\section{Active and passivated sites under hydrogen}

A $P_b$ centre is a silicon atom at the interface between silicon and its gate dielectric that is bonded to three other silicon atoms and carries one unpaired electron. In this state it is called active. When a hydrogen atom is bonded to it, the site is passivated and is written $P_b\mathrm{H}$. During a hydrogen anneal, molecular hydrogen passivates active sites while heat breaks the bonds already formed. The active fraction as a function of time, its final value and the anneal time needed to reach a target follow from a rate balance.

The premises are these.
\begin{enumerate}
\item The number of sites per unit area, $N_0$, is constant. Each site is either active or passivated. With $N(t)$ the areal density of active sites, the active fraction is
\begin{equation}
f(t)=\frac{N(t)}{N_0},\qquad 0\le f\le 1 .
\end{equation}
\item All sites have the same rate constants, and the temperature is constant during the anneal.
\item Molecular hydrogen in the dielectric next to the interface has a fixed number density $h$ from $t=0$ onward.
\item Passivation and dissociation are the elementary reactions
\begin{align}
P_b+\mathrm{H_2}&\;\longrightarrow\;P_b\mathrm{H}+\mathrm{H}, &&\text{rate constant } k_f, \label{eq:pass}\\
P_b\mathrm{H}&\;\longrightarrow\;P_b+\mathrm{H}, &&\text{rate constant } k_d. \label{eq:diss}
\end{align}
\item Atomic hydrogen released by either reaction is removed from the interface before it meets another site.
\end{enumerate}
Here $h$ is a number of molecules per volume, so $k_f$ has the unit volume per time, while $k_d$ has the unit inverse time. The quantities $k_f$, $h$ and $k_d$ are positive.

\section{What the removal of hydrogen does to the balance}

To see where the last premise enters, let atomic hydrogen first be present at a constant number density $n$. It can then drive both reactions backward:
\begin{align}
P_b\mathrm{H}+\mathrm{H}&\;\longrightarrow\;P_b+\mathrm{H_2}, &&\text{rate constant } k_r,\\
P_b+\mathrm{H}&\;\longrightarrow\;P_b\mathrm{H}, &&\text{rate constant } k_a .
\end{align}
By the law of mass action for elementary reactions, active sites are lost at the rate $(k_fh+k_an)N$ per unit area. They are gained at the rate $(k_d+k_rn)(N_0-N)$, because $N_0-N$ is the density of passivated sites. Dividing the difference by the constant $N_0$ gives
\begin{equation}
\frac{df}{dt}=-(k_fh+k_an)\,f+(k_d+k_rn)\,(1-f).
\label{eq:full}
\end{equation}
Removal of released hydrogen means $n=0$. Both terms that contain $n$ then vanish, and
\begin{equation}
\frac{df}{dt}=-k_fh\,f+k_d\,(1-f).
\label{eq:rate}
\end{equation}
The first term is first order in the active fraction because $h$ is fixed. The second is first order in the passivated fraction.

\section{Solving the rate equation}

Collect the terms in $f$ in Eq.~(\ref{eq:rate}):
\begin{equation}
\frac{df}{dt}+\lambda f=k_d,\qquad \lambda=k_fh+k_d .
\label{eq:linear}
\end{equation}
The dissociation constant enters $\lambda$ with a plus sign. A rise in $f$ both increases the loss of active sites and reduces the number of passivated sites that can dissociate. The two effects act in the same direction, so their rates add.

Multiply Eq.~(\ref{eq:linear}) by $e^{\lambda t}$. By the product rule the left side becomes a total derivative:
\begin{equation}
\frac{d}{dt}\left(e^{\lambda t}f\right)=k_d\,e^{\lambda t}.
\end{equation}
Integrate from $0$ to $t$, with $f(0)=f_0$:
\begin{equation}
e^{\lambda t}f(t)-f_0=k_d\int_0^t e^{\lambda u}\,du
=\frac{k_d}{\lambda}\left(e^{\lambda t}-1\right).
\end{equation}
Multiplying by $e^{-\lambda t}$ and collecting the exponentials gives
\begin{equation}
f(t)=f_\infty+(f_0-f_\infty)\,e^{-\lambda t},
\label{eq:solution}
\end{equation}
with
\begin{equation}
f_\infty=\frac{k_d}{k_fh+k_d},\qquad \lambda=k_fh+k_d .
\label{eq:result}
\end{equation}
Since $\lambda>0$, the exponential tends to zero at long times and $f$ tends to $f_\infty$ from any starting value. The deviation $f-f_\infty$ falls by the factor $e$ in each interval
\begin{equation}
\tau=\frac{1}{\lambda}=\frac{1}{k_fh+k_d}.
\end{equation}

The steady value can also be found without solving for the time course. Setting $df/dt=0$ in Eq.~(\ref{eq:rate}) gives
\begin{equation}
k_fh\,f_\infty=k_d\,(1-f_\infty),
\label{eq:steady}
\end{equation}
which rearranges to the first part of Eq.~(\ref{eq:result}).

\section{A steady state with a hydrogen current}

Equation~(\ref{eq:steady}) says that passivation and dissociation occur equally often in the steady state. It does not say that either reaction is in equilibrium with its own reverse. With $n=0$ both reverse rates vanish, while the forward rates remain positive.

One passivation followed by one dissociation returns a site to its initial state. Adding reactions (\ref{eq:pass}) and (\ref{eq:diss}) leaves the net change
\begin{equation}
\mathrm{H_2}\longrightarrow 2\,\mathrm{H}.
\end{equation}
The atomic hydrogen that must be removed per unit area and time is therefore the sum of two equal contributions:
\begin{equation}
J_{\mathrm H}=N_0\left[k_fh f_\infty+k_d(1-f_\infty)\right]
=\frac{2N_0\,k_fh\,k_d}{k_fh+k_d}.
\end{equation}
Thus $f_\infty$ describes a driven steady state, maintained by the supply of molecules and the removal of atoms.

The effect of incomplete removal follows from Eq.~(\ref{eq:full}). At constant $n$ its steady value is
\begin{equation}
f_\infty(n)=\frac{k_d+k_rn}{\lambda+(k_a+k_r)n}.
\end{equation}
Subtract $k_d/\lambda$ and use a common denominator. The numerator is $\lambda k_rn-k_d(k_a+k_r)n$. Inserting $\lambda=k_fh+k_d$ cancels the two terms in $k_dk_r$, leaving
\begin{equation}
f_\infty(n)-f_\infty(0)=
\frac{n\,(k_rk_fh-k_ak_d)}{\lambda\,[\lambda+(k_a+k_r)n]}.
\end{equation}
Residual atomic hydrogen raises the active fraction if $k_rk_fh>k_ak_d$ and lowers it if the inequality is reversed. The difference tends to zero as $n\to0$, in agreement with the removal premise.

\section{Separating the two rates}

Suppose that a measured curve follows Eq.~(\ref{eq:solution}), so that a fit yields $\lambda$ and $f_\infty$. Equation~(\ref{eq:result}) then gives each rate separately:
\begin{equation}
k_d=\lambda f_\infty,\qquad k_fh=\lambda(1-f_\infty).
\end{equation}
The relaxation rate by itself gives their sum. The initial slope supplies different information. At $t=0$, Eq.~(\ref{eq:rate}) reads
\begin{equation}
\left.\frac{df}{dt}\right|_{t=0}=-k_fh f_0+k_d(1-f_0).
\end{equation}
For an interface whose sites are all active at the start, $f_0=1$ and the slope is $-k_fh$. Dissociation is absent from this slope because there are no passivated sites yet.

If molecular hydrogen is absent, $h=0$, Eq.~(\ref{eq:rate}) reduces to $df/dt=k_d(1-f)$. Its solution is
\begin{equation}
f(t)=1-(1-f_0)e^{-k_dt}.
\end{equation}
A hold at temperature without hydrogen thus reactivates passivated sites at the rate constant $k_d$.

\section{Anneal time for a target}

Let $f_*$ be a target with $f_\infty<f_*<f_0$. Put $f(t_*)=f_*$ in Eq.~(\ref{eq:solution}), isolate the exponential and take the logarithm:
\begin{equation}
t_*=\frac{1}{\lambda}\ln\frac{f_0-f_\infty}{f_*-f_\infty}.
\label{eq:time}
\end{equation}
The logarithm diverges as $f_*$ approaches $f_\infty$ from above. A target at or below $f_\infty$ cannot be reached in finite time from $f_0>f_\infty$, because Eq.~(\ref{eq:solution}) then keeps $f$ above $f_\infty$.

An increase in $h$ shortens $t_*$ in two ways. It raises $\lambda$, and it lowers $f_\infty$. The second change reduces the logarithm, since
\begin{equation}
\frac{\partial}{\partial f_\infty}
\left(\frac{f_0-f_\infty}{f_*-f_\infty}\right)
=\frac{f_0-f_*}{(f_*-f_\infty)^2}>0 .
\end{equation}
In the limit $k_d\to0$ at fixed $k_fh$, the steady value vanishes and the time becomes
\begin{equation}
t_*^{(0)}=\frac{1}{k_fh}\ln\frac{f_0}{f_*}.
\label{eq:timezero}
\end{equation}

\section{From gas pressure to the two rates}

Let the gas be pure molecular hydrogen at absolute pressure $p$, and treat it as ideal. Its number density is $p/(k_BT)$, where $k_B$ is the Boltzmann constant and $T$ the absolute temperature. Let the density in the dielectric next to the interface be this gas density times a dimensionless partition coefficient $S$:
\begin{equation}
h=\frac{Sp}{k_BT}.
\label{eq:density}
\end{equation}
The coefficient $S$ is taken as independent of pressure and temperature. Substitution into Eq.~(\ref{eq:result}) gives
\begin{equation}
f_\infty=\frac{p_{1/2}}{p+p_{1/2}},\qquad
p_{1/2}=\frac{k_dk_BT}{k_fS}.
\label{eq:phalf}
\end{equation}
At the pressure $p_{1/2}$ passivation and dissociation have equal rate constants, $k_fh=k_d$, and half of the sites are active in the steady state.

For the temperature dependence, take Arrhenius rate constants with constant prefactors and activation energies:
\begin{equation}
k_f=k_{f0}e^{-E_f/(k_BT)},\qquad
k_d=k_{d0}e^{-E_d/(k_BT)}.
\label{eq:arrhenius}
\end{equation}
The ratio of the competing rates is
\begin{equation}
r=\frac{k_d}{k_fh}
=\frac{k_{d0}k_BT}{k_{f0}Sp}\,e^{-(E_d-E_f)/(k_BT)},
\qquad f_\infty=\frac{r}{1+r}.
\end{equation}
At fixed pressure, differentiation of $\ln r$ gives
\begin{equation}
\frac{d\ln r}{dT}=\frac{1}{T}+\frac{E_d-E_f}{k_BT^2}.
\end{equation}
For $E_d>E_f$ both terms are positive. Since $r/(1+r)$ increases with $r$, a higher temperature then raises the steady active fraction. The passivation rate obeys
\begin{equation}
\frac{d\ln(k_fh)}{dT}=-\frac{1}{T}+\frac{E_f}{k_BT^2},
\end{equation}
which is positive for $E_f>k_BT$. The dissociation constant also increases with temperature for $E_d>0$. Under these conditions heating speeds up the relaxation and at the same time raises the value toward which the interface relaxes. Higher pressure at fixed temperature speeds up the relaxation and lowers that value.

\section{Numerical illustration: a high-pressure anneal}

Consider a model interface in pure hydrogen at 10 atm and 400 $^\circ$C, so that $T=$ (400 + 273.15) K $=$ 673.15 K. The same interface at 1 atm serves for comparison. The following parameters are assumed for the model:
\begin{itemize}
\item partition coefficient $S=$ 0.03;
\item passivation prefactor $k_{f0}=$ 10⁻⁷ cm$^3$/s and activation energy $E_f=$ 1.6 eV;
\item dissociation prefactor $k_{d0}=$ 10¹² s$^{-1}$ and activation energy $E_d=$ 2.6 eV;
\item site density $N_0=$ 10¹² cm$^{-2}$, with all sites active at the start, $f_0=1$.
\end{itemize}
The target is an active density of 10¹⁰ cm$^{-2}$, or $f_*=$ 0.0100.

Equation~(\ref{eq:arrhenius}) gives $k_f=$ 1.05 × 10⁻¹⁹ cm$^3$/s and $k_d=$ 3.42 × 10⁻⁸ s$^{-1}$. These constants are the same at both pressures. Equations (\ref{eq:density}), (\ref{eq:result}) and (\ref{eq:time}) then give the following values.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & 1 atm & 10 atm\\
\hline
$h$ (cm$^{-3}$) & 3.27 × 10¹⁷ & 3.27 × 10¹⁸\\
$k_fh$ (s$^{-1}$) & 0.0343 & 0.343\\
$\tau$ (s) & 29.1 & 2.91\\
$f_\infty$ & 9.97 × 10⁻⁷ & 9.97 × 10⁻⁸\\
$N_0f_\infty$ (cm$^{-2}$) & 9.97 × 10⁵ & 9.97 × 10⁴\\
$t_*$ (s) & 134 & 13.4\\
\hline
\end{tabular}
\end{center}

The target lies above the steady value at both pressures, so it is reached in finite time. Raising the pressure shortens the time to target by the factor 10.00 and lowers the steady active fraction by the factor 10.00.

The two rates have separate roles here. At the higher pressure, Eq.~(\ref{eq:timezero}), which leaves out dissociation, gives a time that differs from $t_*$ by the relative amount 2.0 × 10⁻⁶. Passivation therefore sets the time to this target in the model. Dissociation sets the nonzero floor: with $k_d=0$ the steady active fraction would be zero. From Eq.~(\ref{eq:phalf}), the pressure at which half of the sites would remain active is $p_{1/2}=$ 9.97 × 10⁻⁷ atm, and the anneal pressure exceeds it by the factor 1.00 × 10⁷.

Which temperature leaves the fewest active sites after an anneal of fixed length? The plot shows the active fraction after 60 s against temperature at 1 atm and 10 atm, with $f_0=1$ and the model parameters above, together with the steady value $f_\infty$ at each pressure. At each pressure the fraction first falls steeply as relaxation speeds up, then joins the rising curve of $f_\infty$, and the minimum between the two regimes is deeper and lies at a lower temperature for the higher pressure.

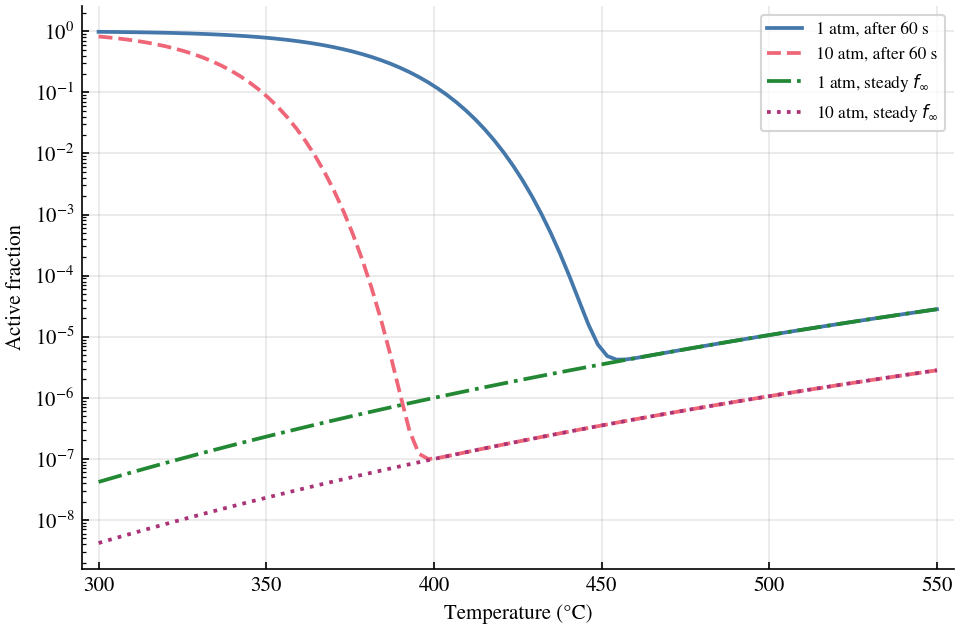

